Appendix. Flexural waves and undulations of a split surface

Conventions. A plate of thickness h and density ρ fills −h/2 < z < h/2. A straight splitting front, parallel to y, moves along +x at constant speed v. Ahead of it the plane that will split still transmits all stress, so that h is the full thickness of the unsplit plate. The midplane moves by w along z. Primes are derivatives with respect to x, dots are derivatives with respect to time t. A wave with phase kx − ωt, where k and ω are positive, runs along +x and has wavelength λ = 2π/k. Displacements are small, the material is linearly elastic, and the plate faces are free of traction. C11, C12 and C44 are the elastic constants of a cubic crystal, with C44 defined by σ12 = 2 C44 ε12 for the tensor shear strain ε12.

Problem 1. Bending stiffness of a cubic wafer

A (001) wafer is bent so that w depends on x alone. Lines normal to the midplane stay straight and normal to it, and σz = 0 throughout.
(a) Find the bending moment per unit width for x along [100].
(b) Express the result by Young's modulus E and Poisson's ratio ν for tension along [100].
(c) Repeat (a) for x along [110].

Solution

(a) The rotation of the normals gives the displacement −z w′ along x, so that εx = −z w″. There is no strain along y. The condition on σz reads

0 = C12 εx + C11 εz, so εz = −(C12/C11) εx.

Inserted into σx = C11 εx + C12 εz, this yields

σx = B εx, with B = C11 − C12²/C11.

The moment per unit width is M = ∫ σx z dz, taken over the thickness. Since ∫ z² dz = h³/12,

M = −D w″, with D = B h³/12.

(b) Under tension along [100] the two transverse stresses vanish. Solving the three stress equations for the strains gives

E = (C11 − C12)(C11 + 2C12)/(C11 + C12), ν = C12/(C11 + C12).

Hence 1 − ν² = C11 (C11 + 2C12)/(C11 + C12)², and

E/(1 − ν²) = (C11 − C12)(C11 + C12)/C11 = B.

The plate modulus B exceeds E because the strain along y is held at zero. An isotropic plate obeys the same relation B = E/(1 − ν²).

(c) A strain e along [110], with none along the perpendicular in-plane direction, has the components ε11 = ε22 = ε12 = e/2 on the crystal axes. The condition σz = 0 again gives εz = −(C12/C11) e. The stresses are

σ11 = σ22 = (C11 + C12) e/2 − (C12²/C11) e, σ12 = C44 e.

The normal stress along [110] is (σ11 + σ22 + 2σ12)/2. Therefore

B[110] = (C11 + C12)/2 + C44 − C12²/C11.

The moment keeps the form of part (a) with this B.

Problem 2. The wave that keeps step with the front

Rotational inertia and shear deformation are left out in this problem; together with the premises of Problem 1 this defines the thin-plate limit.
(a) Derive the dispersion relation of flexural waves.
(b) Find the wavelength λ0 of the wave whose phase velocity equals v.
(c) Show that a force pattern moving rigidly with the front produces this wavelength in the force-free plate ahead.

Solution

(a) Let Q = ∫ τxz dz be the shear force per unit width. Equilibrium along x, ∂σx/∂x + ∂τxz/∂z = 0, is multiplied by z and integrated over the thickness. With free faces the second term integrates to −Q, so Q = M′. Momentum along z gives ρh ẅ = Q′. Together,

ρh ẅ = −D w⁗.

For a wave with phase kx − ωt this becomes ρh ω² = D k⁴. With the abbreviation

s = √(B/(12ρ)),

the dispersion relation is ω = s h k².

(b) The phase velocity is ω/k = s h k. Setting it equal to v gives

k0 = v/(s h),

λ0 = 2π s h/v = (2πh/v) √(E/(12ρ(1 − ν²))).

The wavelength is proportional to the thickness and inversely proportional to the front speed.

(c) A deflection that moves rigidly with the front depends on ξ = x − vt alone. With w = f(ξ), the equation of motion in the force-free region is

D f⁗ + ρh v² f″ = 0.

This is an oscillator equation for the curvature f″. Its general solution is f″ = A cos(k0 ξ + φ), with k0² = ρh v²/D. Since D = ρ s² h³, this is the k0 of part (b). The amplitude A and the phase φ depend on the forces at the front; the wavelength does not.

Problem 3. Energy runs ahead and returns

(a) Find the group velocity of the wave with k = k0.
(b) Confirm from the energy balance that energy moves at this velocity.
(c) The front starts at x = 0 and begins to emit at that moment. A straight wafer edge perpendicular to x lies at x = d. A narrow-band wave packet travels at the group velocity u > v, is reflected without delay, and returns at the same speed. Where does it meet the front?

Solution

(a) From ω = s h k²,

dω/dk = 2 s h k = 2v at k = k0.

The crests keep step with the front while the packet that carries them moves twice as fast.

(b) The energy per unit area is e = ½ρh ẇ² + ½D (w″)². With the equation of motion, its time derivative is

ė = −D w⁗ ẇ + D w″ ẇ″ = −J′, with J = D w‴ ẇ − D w″ ẇ′.

J is the energy flux per unit width. For w = A cos(kx − ωt),

J = D A² k³ ω, e = ½D A² k⁴,

where ρh ω² = D k⁴ was used in e. Both are constant in space and time. The energy velocity is J/e = 2ω/k, which equals 2v for the matched wave.

(c) After the reflection the packet is at x = 2d − ut, while the front is at x = vt. They meet at

t = 2d/(u + v), x = 2d/(1 + u/v).

In the thin-plate limit u = 2v, and the meeting point is x = 2d/3. A packet emitted later, when a distance r remains to the edge, is met by the same argument when r/3 remains. As r falls from d to zero, these meeting points cover the last third of the path. Echoes of the matched wave therefore reach the front throughout that last third and not before it.

Problem 4. What the front writes into the surface

The depth at which the plate splits is shifted in linear proportion to the oscillation of the plate at the moment when the front passes, with a fixed response factor for each wave. The shifts are so small that the front stays straight and keeps its speed.
(a) Find the pattern left by a plane wave of wave vector k and frequency ω = k0 v.
(b) What does the emitted, co-moving wave leave behind?
(c) The wave is reflected by a straight edge whose outward normal n makes an angle β with the x axis, |β| < π/3. The plate is isotropic in its plane, and the thin-plate limit applies. Find the period and the orientation of the undulations.

Solution

(a) The front passes the point r = (x, y) at t = x/v. The phase of the wave at that point and moment is

k·r − ωx/v = (k − k0 x̂)·r,

where x̂ is the unit vector along x. The surface thus records a pattern with wave vector

K = k − k0 x̂.

(b) The emitted wave has k = k0 x̂, so K = 0. The front stays at one fixed phase of this wave, and the split depth is shifted by a constant. Phase matching sets the wavelength of the emitted wave, but an undulation requires a wave whose phase changes at the front. The echo is such a wave.

(c) Reflection at a straight edge at rest preserves the frequency and the component of the wave vector along the edge. In an isotropic plate equal frequency means equal magnitude k0 for a propagating wave. The normal component therefore changes sign:

k = k0 x̂ − 2k0 cos β n.

The energy of the echo moves along k at the group velocity 2v. Its velocity component along x is 2v(1 − 2cos²β), which is smaller than v because cos β > 1/2 for |β| < π/3. The front therefore gains on the echo and can meet it.

Subtracting k0 x̂ from k gives

K = −2k0 cos β n.

The crests of the pattern are parallel to the edge, and their perpendicular spacing is

Λ = 2π/|K| = λ0/(2 cos β).

Along the direction of front motion the spacing is Λ/cos β = λ0/(2 cos²β). For an edge perpendicular to the motion, Λ = λ0/2. This case can be checked by counting crests. The echo approaches the front with relative phase velocity 2v, so the front meets successive crests after a time λ0/(2v), during which it advances by λ0/2.

The dispersion relation ρh ω² = D k⁴ also admits k² = −k0². With the component k0 sin β along the edge, this solution decays away from the edge at the rate k0 √(1 + sin²β). The pattern found here is the contribution of the propagating echo. Where this echo reaches the front, it describes the surface at distances from the edge large compared with the inverse of this rate.

Problem 5. Shear deformation and rotational inertia

The normals now stay straight but turn by an angle ψ that may differ from w′. The displacement along x is −zψ. The moment and the shear force are

M = −D ψ′, Q = g h (w′ − ψ), with g = κ C44.

(a) Find κ by requiring the shear energy of a parabolic stress profile that vanishes at both faces.
(b) Find the wavelength λ of the wave that keeps step with the front.
(c) Find its group velocity u and the sensitivity of λ to the front speed.

Solution

(a) The profile that carries the force Q is τ = (3Q/(2h))(1 − 4z²/h²). Its energy per unit area is

∫ τ²/(2C44) dz = (6/5) Q²/(2 C44 h).

The plate model assigns the energy Q²/(2κ C44 h). Equality requires κ = 5/6.

(b) The momentum equation along x, multiplied by z and integrated, now contains the inertia of the rotation. The two equations of motion are

ρh ẅ = g h (w″ − ψ′),

(ρh³/12) ψ̈ = D ψ″ + g h (w′ − ψ).

Insert w = W sin kξ and ψ = P cos kξ, with ξ = x − vt:

(g − ρv²) k W = g P,

[(B − ρv²) h²k²/12 + g] P = g k W.

Eliminating W and P gives

(B − ρv²) h²k²/12 = g²/(g − ρv²) − g = g ρv²/(g − ρv²).

With the dimensionless ratios a = ρv²/B and b = ρv²/g, both smaller than 1,

h²k² = 12a/((1 − a)(1 − b)).

Since 12a = (v/s)² = h²k0², the wavelength is

λ = λ0 √((1 − a)(1 − b)).

Rotational inertia enters through a and shear deformation through b. Both shorten the matched wave. As a and b tend to zero, λ tends to λ0. Neither ratio contains h, so λ remains proportional to the thickness.

(c) Both a and b are proportional to v². Logarithmic differentiation of h²k² gives

N = d ln k/d ln v = 1/(1 − a) + b/(1 − b).

From ω = kv follows dω/dk = v + k dv/dk, hence

u = v (1 + 1/N).

N is larger than 1, so u lies between v and 2v. The packet still runs ahead of the front. The wavelength obeys d ln λ/d ln v = −N: a small relative rise in speed shortens λ by N times that fraction.

The wave vector K in Problem 4 follows from the matched frequency and the reflection law, without the thin-plate limit. For an edge perpendicular to the motion the echo runs back toward the front, and Λ = λ/2 in the present model too.

Problem 6. Germanium wafers

A (001) germanium wafer of thickness 500 µm is split by a front at 600 m/s. The front starts 60 mm from a straight edge perpendicular to its motion. The compiled elastic constants (Råsander 2015) are C11 = 129 GPa, C12 = 48 GPa and C44 = 67 GPa. The density is an assumed 5300 kg/m³, so the lengths below are results of this model.
(a) Find λ0 for motion along [100] and along [110].
(b) Include shear deformation and rotational inertia, and give the undulation period.
(c) Where does the echo pattern begin for motion along [100], and how many periods fit between that point and the edge?
(d) Two such wafers are bonded with aligned crystal axes, through a bond of zero thickness that transmits all stress. The front runs through the pair. What changes?

Solution

(a) Problem 1 gives the plate moduli

[100]: B = 111 GPa,
[110]: B = 138 GPa.

The velocity s = √(B/(12ρ)) is 1320 m/s for [100] and 1470 m/s for [110]. With λ0 = 2πsh/v,

[100]: λ0 = 6.92 mm,
[110]: λ0 = 7.70 mm.

The ratio of the two wavelengths is the square root of the ratio of the moduli, 1.11. The stiffer direction has the longer matched wave.

(b) With g = 5C44/6 = 55.8 GPa, the ratio b is 0.0342 for both directions, because a shear between z and any in-plane direction of this wafer is governed by C44. The ratio a is 0.0172 for [100] and 0.0139 for [110]. The formula of Problem 5 gives

[100]: λ = 6.74 mm,
[110]: λ = 7.52 mm.

For [100] the correction shortens the thin-plate wavelength by 2.6 percent. Both directions lie in mirror planes of the wafer that are perpendicular to its faces, and reversing the direction leaves B unchanged. The wave thus returns from the perpendicular edge with the same wavelength, although the wafer is not isotropic. The undulation period Λ = λ/2 is

[100]: Λ = 3.37 mm,
[110]: Λ = 3.76 mm.

The undulation period Λ is plotted against the front speed v for motion along [100] toward a perpendicular edge, with the wafer thickness held at 500 µm. It falls as the front gets faster. Shear deformation and rotational inertia shorten it only slightly at 600 m/s, but by a growing fraction at higher speeds.

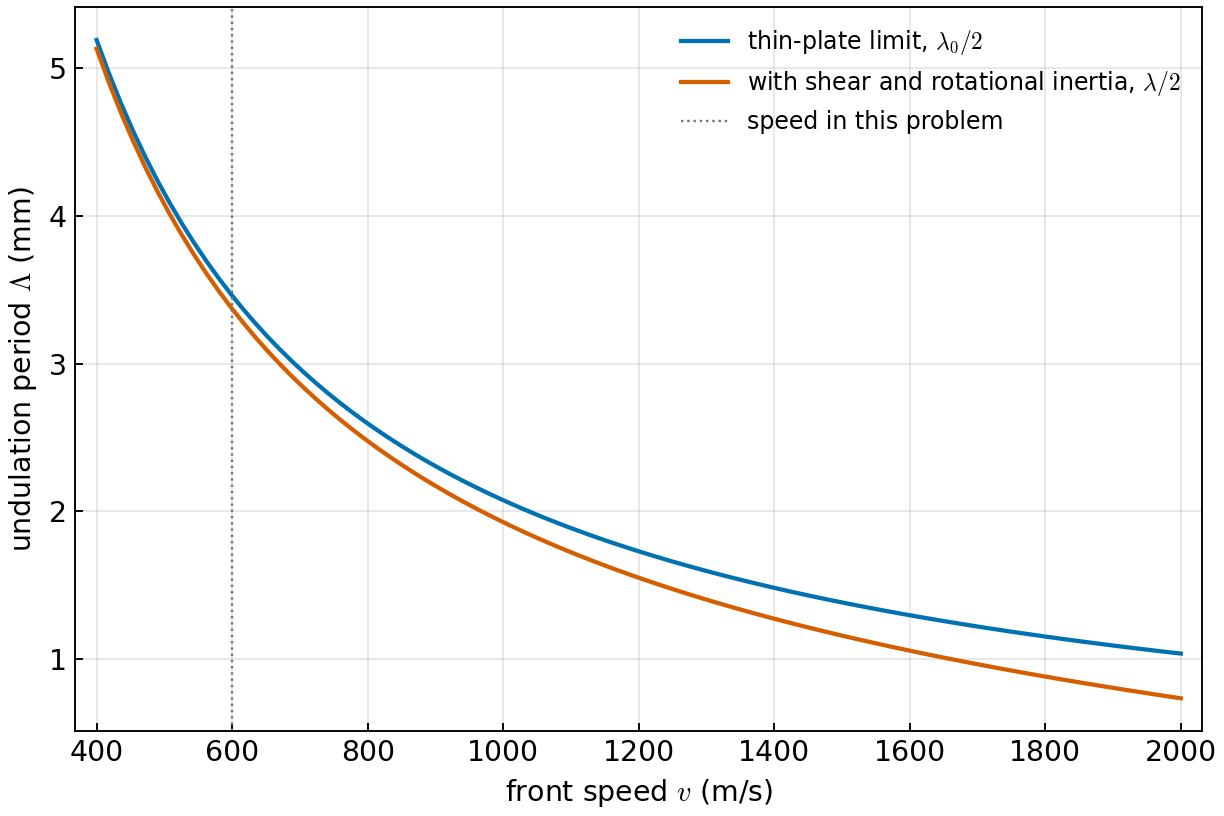

(c) For [100] the sensitivity is N = 1.05, and the group velocity is u = 1.95 v = 1170 m/s. By Problem 3 the first echo of the matched wave meets the front at

x = 2d/(1 + u/v) = 40.7 mm.

The remaining 19.3 mm up to the edge correspond to 5.7 periods. The decaying edge field of Problem 4 adds to the pattern near the edge; in the thin-plate limit its decay length is 1/k0 = 1.10 mm.

(d) The unsplit plate ahead of the front now has the thickness 2h. B, a and b are unchanged, and λ is proportional to the thickness. For [100] the co-moving wave has λ = 13.5 mm, and its echo writes undulations with Λ = 6.74 mm. The group velocity and the starting point of the pattern stay the same, so half as many periods fit between that point and the edge.